# Hot spot over a void beneath a thin die

Dear colleague,

A void in the solder under a thin die forces the heat generated above it to travel sideways before it can leave. Let the die have conductivity $k$ and thickness $t$, let its front face receive a uniform flux $q$, and let the bond carry heat to the sink with conductance $h$ per unit area everywhere except over a disc of radius $a$. The temperature at the centre of the disc then exceeds the void-free rise $q/h$ by

$$
\Delta=\frac{q a^2}{4kt}+\frac{q a\,K_0(ba)}{2ktb\,K_1(ba)},\qquad b=\sqrt{\frac{h}{kt}} .
$$

Here $K_0$ and $K_1$ are modified Bessel functions of the second kind. Two derivations follow: one joins two solutions at the rim of the void, the other solves an integral equation and imposes nothing at the rim.

## The model and its conventions

Let $r$ be the distance from the centre of the void and $\theta(r)$ the die temperature minus the sink temperature. The sink is isothermal, the state is steady, and $\theta$ is taken as uniform through the thickness. The die extends sideways without limit, $\theta$ stays bounded, and the void passes no heat.

An area element of the die gains $q$ from the front, gains $kt\nabla^2\theta$ by sideways conduction, and loses $h\theta$ where it is bonded. Hence

$$
kt\nabla^2\theta+q=0\quad(r<a),\qquad kt\nabla^2\theta+q-h\theta=0\quad(r>a).
$$

Without a void, the uniform solution is $\theta=q/h$. The length $1/b$ sets the distance over which a disturbance decays in the bonded region, and $x=ba$ is the void radius in units of that length.

## First derivation: joining two solutions at the rim

**Above the void.** For a radial field, $\nabla^2\theta=\frac1r\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)$. Two integrations of the inner equation give

$$
\theta=A+B\ln r-\frac{q r^2}{4kt}.
$$

A finite temperature at $r=0$ requires $B=0$, so $A$ is the centre value $\theta_c$:

$$
\theta(r)=\theta_c-\frac{q r^2}{4kt}\qquad(r<a).
$$

**Above the bond.** Put $\theta=q/h+u$. The outer equation becomes $\nabla^2u=b^2u$, whose radial solutions are $K_0(br)$ and $I_0(br)$. The second grows without bound, so

$$
\theta(r)=\frac qh+C K_0(br)\qquad(r>a).
$$

**At the rim.** There is no line source of heat at $r=a$, so both $\theta$ and the sideways flux $-k\,d\theta/dr$ are continuous. With $K_0'(z)=-K_1(z)$, continuity of the flux reads

$$
\frac{qa}{2t}=kbC K_1(x),\qquad\text{so}\qquad C=\frac{qa}{2ktb\,K_1(x)} .
$$

Continuity of the temperature reads

$$
\theta_c-\frac{qa^2}{4kt}=\frac qh+C K_0(x).
$$

Inserting $C$ and subtracting $q/h$ gives

$$
\theta_c-\frac qh=\frac{qa^2}{4kt}+\frac{qa\,K_0(x)}{2ktb\,K_1(x)}=\Delta .
$$

The two terms have separate meanings. The first is the temperature drop from the centre to the rim. The second is the excess $u(a)$ at the rim itself. Since $C>0$ and $K_0$ decreases, $\theta$ falls with $r$ on both sides of the rim, and the centre is the hottest point.

**Heat balance.** The heat received above the void must reappear as extra flow through the surrounding bond. From $\int_a^\infty K_0(br)\,r\,dr=aK_1(x)/b$,

$$
h\int_a^\infty u\,2\pi r\,dr=\frac{2\pi h C a K_1(x)}{b}=\frac{\pi a^2 q\,h}{ktb^2}=\pi a^2q ,
$$

which is the heat received by the disc.

## Second derivation: an integral equation for the missing bond

**Replacing the void by a source.** Imagine the whole die bonded. The disc would then lose $h\theta$ per unit area, a loss that does not occur in the real arrangement. Returning this heat as a source turns the two equations into one, valid on both sides of the rim:

$$
-kt\nabla^2\theta+h\theta=q+h\theta\,\chi(r),\qquad \chi=1\ \text{for}\ r<a,\quad \chi=0\ \text{for}\ r>a .
$$

**Response to a point source.** Let $G$ be the temperature response of the fully bonded die to unit power at one point, at distance $\rho$ from that point. Away from the source it obeys $\nabla^2G=b^2G$, and it decays, so $G=gK_0(b\rho)$. All the power must leave through the bond. Since $\int_0^\infty sK_0(s)\,ds=1$,

$$
1=h\int_0^\infty gK_0(b\rho)\,2\pi\rho\,d\rho=\frac{2\pi h g}{b^2},\qquad g=\frac{b^2}{2\pi h}=\frac{1}{2\pi kt}.
$$

**The integral equation.** The uniform source $q$ produces $q/h$. Adding the response to the returned heat gives

$$
\theta(\mathbf r)=\frac qh+\frac{h}{2\pi kt}\int_{r'<a}K_0\big(b|\mathbf r-\mathbf r'|\big)\,\theta(\mathbf r')\,d^2r' .
$$

No further bounded term can be added. A radial solution of the source-free equation combines $I_0(br)$, which is unbounded at large $r$, and $K_0(br)$, which is unbounded at the centre.

At $\mathbf r=0$ the angular integral gives $2\pi$, and $h/(kt)=b^2$:

$$
\theta_c=\frac qh+b^2\int_0^aK_0(br)\,\theta(r)\,r\,dr .
$$

**The profile under the integral.** Draw a circle of radius $r<a$. The heat $\pi r^2q$ received inside it has no exit downward and must cross the circle sideways, so $-2\pi r\,kt\,d\theta/dr=\pi r^2q$. Integration from the centre gives $\theta=\theta_c-qr^2/(4kt)$. The one unknown left is $\theta_c$.

**The two integrals.** With $s=br$ and $kt\,b^2=h$, the centre equation becomes

$$
\theta_c=\frac qh+\theta_c\int_0^x sK_0(s)\,ds-\frac{q}{4h}\int_0^x s^3K_0(s)\,ds .
$$

The derivatives $(sK_1)'=-sK_0$ and $(s^2K_2)'=-s^2K_1$, with the limits $sK_1\to1$ and $s^2K_2\to2$ at $s\to0$, supply both integrals. The first is

$$
\int_0^x sK_0\,ds=1-xK_1(x).
$$

For the second, integrate by parts:

$$
\int_0^x s^3K_0\,ds=-x^3K_1(x)+2\int_0^x s^2K_1\,ds=4-x^3K_1(x)-2x^2K_2(x).
$$

**Solving for the centre.** Substitution cancels $\theta_c$ on both sides except for the term with $K_1$, and the constant $q/h$ cancels as well:

$$
\theta_c\,xK_1(x)=\frac qh\left[\frac{x^3K_1(x)}{4}+\frac{x^2K_2(x)}{2}\right].
$$

Divide by $xK_1(x)$, which is positive, and use $K_2(x)=K_0(x)+2K_1(x)/x$:

$$
\theta_c=\frac qh\left[1+\frac{x^2}{4}+\frac{xK_0(x)}{2K_1(x)}\right].
$$

Subtracting $q/h$ and restoring $x=ba$ and $h=kt\,b^2$ gives $\Delta$ again, term by term.

## What each route assumes

Both routes use the model stated at the start: a steady state, a laterally unlimited die with uniform $k$ and $t$, uniform $q$, an isothermal sink, a circular void that passes no heat, and a temperature uniform through the thickness. Both also use the parabolic profile above the void. Their agreement therefore tests the algebra and the treatment of the rim, and leaves these shared premises untested.

The routes differ in what they add:

- **Joining at the rim** assumes explicitly that temperature and sideways flux are continuous at $r=a$. It needs a solution in each region separately. The die could therefore have different products $kt$ inside and outside the rim, provided each product enters its own side of the flux condition.
- **The integral equation** assumes linear superposition and one value of $kt$ throughout, because $G$ belongs to a uniform die. It imposes no rim condition: the source $h\theta\chi$ is bounded, and its response has a continuous value and gradient. Before the centre is chosen, the equation holds for a void of any shape if the integral runs over that shape. The circle enters through the parabolic profile and the angular integral.

## Your die in numbers

Take a silicon die 50 µm thick over a void 1 mm in diameter, so that $a=D/2$ with $D$ the diameter. The conductivity is 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated), used here as a constant. The flux is set to 100 W/cm². The bond conductance is an assumed 10 W/(cm² K), so the temperatures below belong to this model and not to a particular solder.

The decay length $1/b$ is 0.255 mm, and $x$ is 1.96. The temperatures are:

| Quantity | Value (K) |
|---|---|
| Void-free rise $q/h$ | 10 |
| Drop from centre to rim, $qa^2/(4kt)$ | 9.62 |
| Excess at the rim | 7.96 |
| Centre excess $\Delta$ | 17.6 |
| Total centre rise $\theta_c$ | 27.6 |

The assumption of a uniform temperature through the thickness can be compared with the bonded region far from the void. There the flux $q$ crosses the die from front to back and would produce a drop $qt/k$. Its ratio to $q/h$ is $ht/k$, here 0.0385.

Joining the two solutions at the rim gives the profile $\theta(r)$ plotted here for your die, with a void 1 mm in diameter, $t$ = 50 µm, $k$ = 130 W/(m K), $q$ = 100 W/cm² and $h$ = 10 W/(cm² K). The temperature falls along a parabola from 27.6 K at the centre to 18.0 K at the rim, then decays over the bond towards the void-free rise $q/h$. The two pieces meet at the rim without a jump or a kink.

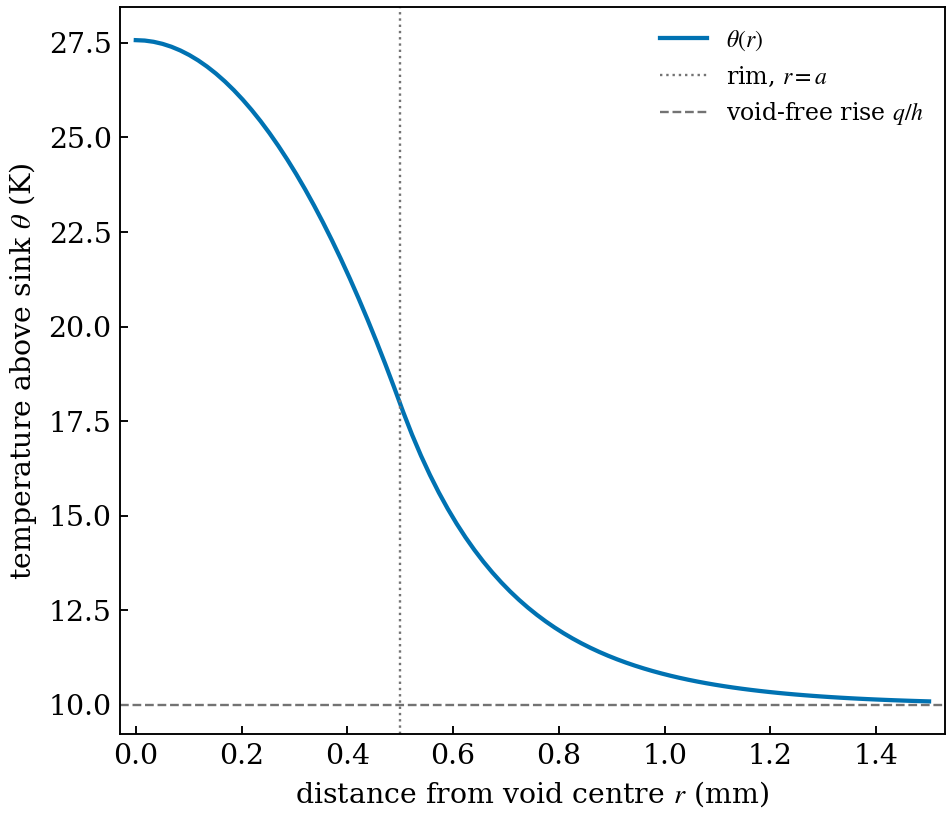

With the other inputs held fixed, the void diameter changes the result as follows:

| Void diameter (mm) | Rim excess (K) | Centre excess (K) |
|---|---|---|
| 0.50 | 3.41 | 5.82 |
| 1.0 | 7.96 | 17.6 |
| 2.0 | 17.5 | 56.0 |

One consequence bears on the choice of solder. The representation $K_\nu(x)=\int_0^\infty e^{-x\cosh v}\cosh(\nu v)\,dv$ shows that $0<K_0(x)<K_1(x)$, and therefore

$$
\frac{qa^2}{4kt}<\Delta<\frac{qa^2}{4kt}+\frac{qa}{2ktb}.
$$

As $h$ grows at fixed $q$, $a$, $k$ and $t$, the length $1/b$ shrinks to zero and $\Delta$ approaches $qa^2/(4kt)$. A better bond around the void thus lowers the rim excess but leaves the drop from centre to rim unchanged. For your die that drop is 9.62 K. Within this model, reducing it requires a smaller void, a lower flux, or a larger product $kt$.